# Onset of shear waves in a Maxwell viscoelastic liquid

A Maxwell liquid answers a sudden shear with an elastic stress and then lets that stress relax with a single time constant. In such a liquid a sinusoidal pattern of shear flow fades without oscillating if its wavelength is long, and oscillates as a damped wave if its wavelength is short. The threshold follows from continuum mechanics (Route 1) and, separately, from the statistical mechanics of the particles (Route 2).

## Conventions and result

The liquid is classical, homogeneous, isotropic and in equilibrium at temperature $T$. It has mass density $\rho$ and fills a periodic box of volume $V$, large enough for the wavenumber $k>0$ to be treated as continuous. The shear flow points along $x$ and varies along $z$, with velocity

$$v(z,t)=\sum_k u_k(t)\,e^{ikz},\qquad u_{-k}=u_k^* .$$

We follow one amplitude and call it $u$. A mode varies as $e^{i(kz-\omega t)}$ with real $k$ and complex $\omega$, so a negative imaginary part of $\omega$ means decay. A mode is called *propagating* when the real part of $\omega$ is nonzero.

The liquid has an instantaneous shear modulus $G_\infty$ and a shear viscosity $\eta$. From them we define

$$\tau=\frac{\eta}{G_\infty},\qquad c_T=\sqrt{\frac{G_\infty}{\rho}},\qquad \omega_T=c_Tk,\qquad \Gamma=\frac{1}{2\tau}. \tag{1}$$

Thermal motion makes the transverse mass current $\rho u$ fluctuate. With angle brackets for the equilibrium average, its normalised correlation function and its spectrum at real $\omega$ are

$$C(t)=\frac{\langle u^*(0)\,u(t)\rangle}{\langle|u|^2\rangle},\qquad S(\omega)=\frac{1}{2\pi}\int_{-\infty}^{\infty}C(t)\,e^{i\omega t}\,dt. \tag{2}$$

The area under $S$ is $C(0)=1$.

The result has three parts. First, the transverse modes have the frequencies

$$\omega_\pm=-\frac{i}{2\tau}\pm\Omega,\qquad \Omega=\sqrt{\omega_T^2-\frac{1}{4\tau^2}}, \tag{3}$$

and they propagate for $k>k_c=1/(2c_T\tau)$. Second, the current spectrum is

$$S(\omega)=\frac{1}{\pi}\,\frac{\omega_T^2/\tau}{(\omega_T^2-\omega^2)^2+\omega^2/\tau^2}. \tag{4}$$

Third, for $k>\sqrt2\,k_c$ this spectrum peaks at $\omega=\pm\omega_p$, where

$$\omega_p^2=\omega_T^2-\frac{1}{2\tau^2}, \tag{5}$$

while for $k\le\sqrt2\,k_c$ it has a single maximum at $\omega=0$.

## Route 1: continuum mechanics with a random stress

### Momentum balance

A flow along $x$ that depends on $z$ has zero divergence, so it leaves the density unchanged. Its convective acceleration $v\,\partial v/\partial x$ is also zero. Let $\sigma(z,t)$ be the $x$ component of the force per unit area that the liquid above a plane of constant $z$ exerts on the liquid below it. A slab of thickness $dz$ feels the net force $(\partial\sigma/\partial z)\,dz$ per unit area, and Newton's second law gives

$$\rho\,\frac{\partial v}{\partial t}=\frac{\partial\sigma}{\partial z}. \tag{6}$$

### The Maxwell law

The shear strain $\gamma$ changes at the rate $\partial v/\partial z$. The Maxwell model splits it into an elastic part $\gamma_e$ and a viscous part $\gamma_v$ that carry the same stress, $\sigma=G_\infty\gamma_e=\eta\,\partial\gamma_v/\partial t$. Adding the two strain rates gives

$$\frac{\partial v}{\partial z}=\frac{1}{G_\infty}\frac{\partial\sigma}{\partial t}+\frac{\sigma}{\eta}. \tag{7}$$

If a strain $\gamma_0$ is imposed suddenly and then held, the stress jumps to $G_\infty\gamma_0$. The left side of (7) is zero from then on, and the stress decays as $e^{-t/\tau}$. The time $\tau$ of (1) is therefore the stress relaxation time.

### Normal modes

Let $s$ be the Fourier amplitude of $\sigma$, and let a dot denote a time derivative. Equations (6) and (7) become

$$\rho\dot u=iks,\qquad \dot s=ikG_\infty u-\frac{s}{\tau}.$$

Differentiate the first equation, insert the second, and replace $iks$ by $\rho\dot u$. This leaves

$$\ddot u+\frac{\dot u}{\tau}+\omega_T^2u=0. \tag{8}$$

The restoring term grows as $k^2$, whereas the damping coefficient $1/\tau$ is independent of $k$. A trial solution $u\propto e^{-i\omega t}$ requires

$$D(\omega)\equiv\omega_T^2-\omega^2-\frac{i\omega}{\tau}=0. \tag{9}$$

Completing the square gives $(\omega+i\Gamma)^2=\omega_T^2-\Gamma^2$, which is (3). The right side changes sign at $\omega_T=\Gamma$, that is, at $k=k_c$. There are three cases.

- **Below $k_c$** both frequencies are imaginary, and the modes decay at the rates $\Gamma\mp\sqrt{\Gamma^2-\omega_T^2}$. To leading order in $k$ the slow rate is $\omega_T^2\tau=\eta k^2/\rho$, the rate that (6) gives for a Newtonian liquid with $\sigma=\eta\,\partial v/\partial z$. The fast rate tends to the stress relaxation rate $1/\tau$.
- **At $k_c$** the two roots merge at $\omega=-i\Gamma$, and the motion is critically damped.
- **Above $k_c$** the modes are waves running in opposite directions, with $\Omega=c_T\sqrt{k^2-k_c^2}$. Their amplitude decays with the time constant $2\tau$ at every such $k$. Their phase velocity $\Omega/k$ rises from zero at onset toward $c_T$.

### Thermal driving

The viscous element is the one that dissipates energy, and we represent thermal agitation by adding a random stress to it: $\sigma=\eta\,\partial\gamma_v/\partial t+\sigma_R$. The Fourier amplitude $r(t)$ of $\sigma_R$ is taken to be white noise of zero mean,

$$\langle r^*(t)\,r(t')\rangle=2\Lambda\,\delta(t-t'),$$

with a strength $\Lambda$ still to be found. With the transform convention of (2), its spectrum is the constant $\Lambda/\pi$.

The term $-s/\tau$ in the stress equation now becomes $-(s-r)/\tau$, and the same elimination gives

$$\ddot u+\frac{\dot u}{\tau}+\omega_T^2u=\frac{ik}{\rho\tau}\,r.$$

The transfer function from $r$ to $u$ is $ik/(\rho\tau D)$. Both modes decay, so a stationary state exists. In that state the output spectrum is the input spectrum times the squared modulus of the transfer function:

$$\langle|u|^2\rangle\,S(\omega)=\frac{k^2\Lambda}{\pi\rho^2\tau^2\,|D|^2},\qquad |D|^2=(\omega_T^2-\omega^2)^2+\frac{\omega^2}{\tau^2}. \tag{10}$$

To normalise this we need $J=\int_0^\infty d\omega/|D|^2$. The substitution $\omega\to\omega_T^2/\omega$ shows that $J$ also equals $\int_0^\infty(\omega^2/\omega_T^2)\,d\omega/|D|^2$. Add the two forms and put $\xi=\omega-\omega_T^2/\omega$, for which $|D|^2=\omega^2(\xi^2+\tau^{-2})$ and $d\xi=(1+\omega_T^2/\omega^2)\,d\omega$. Then

$$\int_{-\infty}^{\infty}\frac{d\omega}{|D|^2}=2J=\frac{1}{\omega_T^2}\int_{-\infty}^{\infty}\frac{d\xi}{\xi^2+\tau^{-2}}=\frac{\pi\tau}{\omega_T^2}.$$

Integrating (10) over all frequencies therefore gives $\langle|u|^2\rangle=\Lambda/(\rho\eta)$. Dividing (10) by this variance removes $\Lambda$ and yields the spectrum (4).

The size of the fluctuations follows from equipartition. The pair of amplitudes at $\pm k$ holds the kinetic energy $\rho V|u|^2$, shared between the real and imaginary parts of $u$. Each part carries $k_BT/2$ on average, with $k_B$ the Boltzmann constant, so

$$\langle|u|^2\rangle=\frac{k_BT}{\rho V},\qquad \Lambda=\frac{\eta k_BT}{V}. \tag{11}$$

### Position of the peak

The numerator of (4) is independent of $\omega$, so $S$ is largest where $|D|^2$ is smallest. Completing the square in $\omega^2$ gives

$$|D|^2=\left[\omega^2-\left(\omega_T^2-\frac{1}{2\tau^2}\right)\right]^2+\frac{1}{\tau^2}\left(\omega_T^2-\frac{1}{4\tau^2}\right).$$

If $\omega_T^2>1/(2\tau^2)$, which means $k>\sqrt2\,k_c$, the square bracket vanishes at the real frequencies given by (5). Otherwise $|D|^2$ rises steadily with $|\omega|$, and the maximum of $S$ lies at zero frequency.

## Route 2: particle dynamics and the memory function

### The microscopic current and stress

Take $N$ particles with masses $m_a$, positions $(x_a,y_a,z_a)$ and momenta $\mathbf p_a$. The masses may differ, as in an oxide, and their sum is $\rho V$. The particles obey Hamilton's equations with a potential energy $U$ that is a sum of smooth, short-ranged central pair potentials $\phi_{ab}$. Averages are canonical. The velocity amplitude is the Fourier component of the momentum density divided by $\rho$:

$$u=\frac{1}{\rho V}\sum_a p_{ax}\,e^{-ikz_a}.$$

Since $\langle p_{ax}p_{bx}\rangle=m_ak_BT\,\delta_{ab}$, its variance is $\langle|u|^2\rangle=k_BT/(\rho V)$.

Let $F_{ab}$ be the $x$ component of the force of particle $b$ on particle $a$. Differentiating $u$ and using $F_{ba}=-F_{ab}$ gives $\rho\dot u=iks$, where now

$$s=\frac1V\left[-\sum_a\frac{p_{ax}p_{az}}{m_a}e^{-ikz_a}+\sum_{a<b}F_{ab}\,\frac{e^{-ikz_a}-e^{-ikz_b}}{ik}\right]. \tag{12}$$

This is the microscopic shear stress. As $k\to0$ the last fraction tends to $-z_{ab}$, with $z_{ab}=z_a-z_b$. Hence $s$ has a finite limit $s_0$, and $\dot u$ is of order $k$.

### Projection onto the current

For functions $X$ and $Y$ of the positions and momenta, define the inner product $(X,Y)=\langle X^*Y\rangle$. Define the Liouville operator $L$ by $\dot X=LX$, so that $X(t)=e^{Lt}X$. Equilibrium averages do not change with time, which implies $(X,LY)=-(LX,Y)$.

Reversing all momenta changes the sign of $u$ and leaves both $s$ and the canonical distribution unchanged. It follows that $(u,s)=0$, and so $(u,Lu)=0$.

Let $P$ project onto the initial current, $PX=u\,(u,X)/(u,u)$, and let $Q=1-P$. The evolving current splits into a part along $u$ and a part orthogonal to it:

$$u(t)=C(t)\,u+u_\perp(t),\qquad u_\perp(0)=0.$$

Insert this in $\dot u(t)=Lu(t)$, and apply $P$ and $Q$ in turn. Using $(u,Lu)=0$ and the sign rule for $L$, we find

$$\dot C=-\frac{(Lu,u_\perp)}{(u,u)},\qquad \dot u_\perp=QL\,u_\perp+C(t)\,Lu.$$

The second equation is linear with a source, and its solution is

$$u_\perp(t)=\int_0^t e^{QL(t-t')}Lu\;C(t')\,dt'.$$

Putting this in the first equation gives the memory equation

$$\dot C(t)=-\int_0^tK(t-t')\,C(t')\,dt',\qquad K(t)=\frac{(Lu,e^{QLt}Lu)}{(u,u)}. \tag{13}$$

With $Lu=iks/\rho$ and the variance of $u$, the memory function becomes

$$K(t)=\frac{k^2}{\rho}\,G(k,t),\qquad G(k,t)=\frac{V}{k_BT}\,(s,e^{QLt}s). \tag{14}$$

### Initial value of the memory

At $t=0$ we have $K(0)=\langle|\dot u|^2\rangle/\langle|u|^2\rangle$, where

$$\rho V\dot u=-\sum_a\left(ik\,\frac{p_{ax}p_{az}}{m_a}+\frac{\partial U}{\partial x_a}\right)e^{-ikz_a}.$$

In the mean squared modulus of this sum, the momentum terms contribute $Nk^2(k_BT)^2$. The cross terms between momenta and forces average to zero. For the force terms, integration by parts against the Boltzmann factor gives

$$\left\langle\frac{\partial U}{\partial x_a}\frac{\partial U}{\partial x_b}e^{ikz_{ab}}\right\rangle=k_BT\left\langle\frac{\partial^2U}{\partial x_a\partial x_b}e^{ikz_{ab}}\right\rangle .$$

Write $\phi_{ab}''$ for the second derivative of the pair potential with respect to $x_a-x_b$. Each pair supplies two diagonal terms $\phi_{ab}''$ and two off-diagonal terms $-\phi_{ab}''e^{\pm ikz_{ab}}$. Collecting them,

$$G(k,0)=\frac{Nk_BT}{V}+\frac1V\sum_{a<b}\left\langle\phi_{ab}''\,\frac{2(1-\cos kz_{ab})}{k^2}\right\rangle .$$

As $k\to0$ the fraction inside the average tends to $z_{ab}^2$.

To identify this limit, shear the box and its contents suddenly by the canonical transformation $x_a\to x_a+\gamma z_a$, $p_{az}\to p_{az}-\gamma p_{ax}$. The second derivative of the energy with respect to $\gamma$, at $\gamma=0$, is $\sum_a p_{ax}^2/m_a+\sum_{a<b}z_{ab}^2\phi_{ab}''$. Its average per unit volume is by definition the instantaneous shear modulus, so

$$G(0,0)=\frac{Nk_BT}{V}+\frac1V\sum_{a<b}\langle z_{ab}^2\,\phi_{ab}''\rangle=G_\infty . \tag{15}$$

### Area under the memory, and the closure

The operators $QL$ and $L$ differ by $PL$, and $PLX=-u\,(Lu,X)/(u,u)$ carries a factor $k$ through $Lu$. At fixed $t$ and $k\to0$, the function $G(k,t)$ therefore becomes the ordinary autocorrelation of the stress $s_0$, multiplied by $V/k_BT$. The Green–Kubo relation, valid for linear response about equilibrium when its integral converges, then gives

$$\eta=\frac{V}{k_BT}\int_0^\infty\langle s_0(0)\,s_0(t)\rangle\,dt=\int_0^\infty G(0,t)\,dt. \tag{16}$$

We now close the theory with a premise: $G(k,t)$ is independent of $k$ and decays as a single exponential for $t\ge0$. Equation (15) fixes its amplitude as $G_\infty$, and (16) fixes its decay time as $\eta/G_\infty=\tau$. The memory function is then

$$K(t)=\omega_T^2\,e^{-t/\tau}. \tag{17}$$

### Poles and spectrum

Define the one-sided transform $\hat C(\omega)=\int_0^\infty C(t)e^{i\omega t}dt$ for $\operatorname{Im}\omega>0$, and continue it analytically to other $\omega$. The convolution in (13) becomes a product, $-i\omega\hat C-1=-\hat K\hat C$, and (17) gives $\hat K=\omega_T^2/(\tau^{-1}-i\omega)$. Solving for $\hat C$,

$$\hat C(\omega)=\frac{1}{-i\omega+\hat K}=\frac{\tau^{-1}-i\omega}{\omega_T^2-\omega^2-i\omega/\tau}. \tag{18}$$

The modes are the poles of $\hat C$. The denominator factors as $-(\omega+i\Gamma-\Omega)(\omega+i\Gamma+\Omega)$ with $\Omega^2=\omega_T^2-\Gamma^2$. The poles are thus the frequencies (3), and they leave the imaginary axis at $k=k_c$.

The reflection $z\to-z$ turns $u$ into $u^*$ and leaves the equilibrium dynamics unchanged, so $C$ is real. Stationarity gives $C(-t)=C^*(t)$, so $C$ is also even, and $S=\operatorname{Re}\hat C/\pi$. Multiply the numerator and denominator of (18) by the complex conjugate of the denominator. The real part of the new numerator is $(\omega_T^2-\omega^2)/\tau+\omega^2/\tau=\omega_T^2/\tau$, which gives (4). In terms of the poles it reads

$$S(\omega)=\frac{2\Gamma\omega_T^2/\pi}{[(\omega-\Omega)^2+\Gamma^2]\,[(\omega+\Omega)^2+\Gamma^2]}.$$

The derivative of this denominator is $4\omega(\omega^2-\Omega^2+\Gamma^2)$. For $\Omega^2\le\Gamma^2$ it has the sign of $\omega$, and $S$ has a single maximum at zero. For $\Omega^2>\Gamma^2$ the maxima lie at $\omega_p^2=\Omega^2-\Gamma^2$, which is (5).

Side peaks thus require the oscillation frequency $\Omega$ to exceed the damping rate $\Gamma$. In the interval $k_c<k\le\sqrt2\,k_c$ the modes propagate although the spectrum has no side peaks.

The wavenumber $k$ is varied in the figure at fixed $c_T$ and $\tau$, with the mode frequency, the two decay rates and the position of the maximum of $S$ at $\omega\ge0$ all plotted in units of $\Gamma$. The decay rates merge at $k_c$ and stay equal to $\Gamma$ beyond it, while $\operatorname{Re}\omega_+$ rises from zero. The maximum of $S$ leaves zero frequency only at $\sqrt2\,k_c$, where $\operatorname{Re}\omega_+$ crosses the decay rate, and then approaches the mode frequency from below.

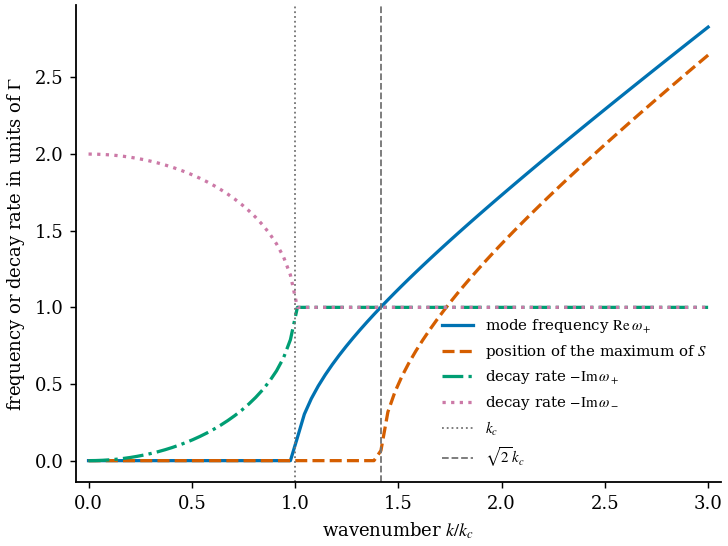

### The onset in the time domain

For $t\ge0$ the correlation function is a combination of the two exponentials $e^{-i\omega_\pm t}$. The conditions $C(0)=1$ and $\dot C(0)=0$, the second of which follows from (13), fix it as

$$C(t)=e^{-\Gamma t}\left(\cos\Omega t+\frac{\Gamma}{\Omega}\sin\Omega t\right). \tag{19}$$

Below $k_c$, $\Omega$ is imaginary, the trigonometric functions become hyperbolic, and $C$ stays positive. At $k_c$ it equals $e^{-\Gamma t}(1+\Gamma t)$, which is also positive. Above $k_c$ it changes sign and reaches its first minimum, $-e^{-\pi\Gamma/\Omega}$, at $t=\pi/\Omega$. The onset of propagation is therefore the point beyond which a shear flow released from zero stress reverses its direction.

## A model silica melt at 2000 K

Consider a Maxwell liquid as a model of molten silica at 2000 K. Its assumed parameters are a density of 2200 kg/m³, an instantaneous shear modulus of 30 GPa and a viscosity of 10⁶ Pa s. The numbers that follow belong to this model and are not measured properties of silica.

Equation (1) gives $\tau$ = 0.0333 ms and $c_T$ = 3690 m/s. The onset wavenumber is

$$k_c=\frac{1}{2c_T\tau}=\frac{\sqrt{\rho G_\infty}}{2\eta}, \tag{20}$$

which equals 4.06 m⁻¹. Shear modes propagate at wavelengths $2\pi/k$ below 1.55 m, and the spectrum has side peaks at wavelengths below 1.09 m. The table evaluates (3) and (5) at four wavenumbers.

| $k/k_c$ | Wavelength (m) | Longest decay time (ms) | $\operatorname{Re}\omega_+/2\pi$ (kHz) | Maximum of $S$ at $\omega/2\pi$ (kHz) |
|---|---|---|---|---|
| 0.5 | 3.09 | 0.498 | 0 | 0 |
| 1.2 | 1.29 | 0.0667 | 1.58 | 0 |
| 2 | 0.773 | 0.0667 | 4.13 | 3.38 |
| 10 | 0.155 | 0.0667 | 23.8 | 23.6 |

The first row is overdamped. The second lies between the two thresholds: the mode propagates, and the first minimum of $C$ has a depth of 0.00877, but the spectrum peaks at zero. The last two rows have side peaks, and in the last row the depth of the first minimum is 0.729.

By (20), a mode of wavelength $\lambda$ propagates when $\eta>\lambda\sqrt{\rho G_\infty}/(4\pi)$. At the model's density and modulus, a wavelength of 1 mm requires a viscosity above 646 Pa s.

Temperature enters the normalised spectrum through the values of $\rho$, $G_\infty$ and $\eta$, and it sets the size of the fluctuations through (11). In a cubic box one onset wavelength on a side, the root-mean-square value of $u$ is 1.84 × 10⁻¹² m/s.

## What each route assumes

### Premises common to both

Both routes treat a classical, homogeneous, isotropic liquid without walls, at or linearly close to equilibrium. Both take $k$ real and solve for a complex $\omega$, and the threshold belongs to that choice. If a boundary instead drives the liquid at a real frequency $\omega>0$, equation (9) gives $k^2=(\omega^2+i\omega/\tau)/c_T^2$. Then $k$ has nonzero real and imaginary parts at every driving frequency, and there is no threshold.

### Route 1

1. The liquid is a continuum, and the stress at a point depends on the strain history at that point.
2. The elastic and viscous strains add and are linear in a common stress. The constants $G_\infty$ and $\eta$ are inputs.
3. The random stress is white and acts in the viscous element.
4. The kinetic energy of the mode obeys equipartition.

The mode frequencies and $k_c$ follow from the first two premises. The shape of the spectrum and its peak need the third as well. The fourth fixes the amplitude (11) and has no effect on the normalised spectrum.

### Route 2

1. The particles follow Hamiltonian dynamics with smooth, short-ranged central pair forces, and averages are canonical.
2. The Green–Kubo integral converges, with the limit $k\to0$ taken before the time integral.
3. $G(k,t)$ may be replaced by its $k\to0$ limit at the wavenumbers considered.
4. That limit is a single decaying exponential.

The first premise gives the memory equation (13) and the expression (15) for $G_\infty$ in terms of the forces. The second ties the area under the memory function to $\eta$. The last two produce (17), from which both the modes and the spectrum follow without a separate premise about noise.

### Where the routes meet

Integrating (7) from a stress-free state in the distant past gives

$$\sigma(z,t)=\int_{-\infty}^tG_\infty e^{-(t-t')/\tau}\,\frac{\partial v(z,t')}{\partial z}\,dt'.$$

The kernel is the function that Route 2 adopts for $G(k,t)$. The local Maxwell law and the exponential memory are thus one physical premise in two forms, and the agreement of the routes does not prove that premise.

Nor does the exponential follow from the particle dynamics. The initial slope of $G(k,t)$ in (14) is proportional to $(s,QLs)$. This vanishes, because $s$ is even in the momenta while $QLs$ is odd. The exponential has the initial slope $-G_\infty/\tau$ instead. The closure keeps the initial value (15) and the area (16) of the stress memory and prescribes its shape, and equations (3) to (5) hold for a liquid whose memory has that shape.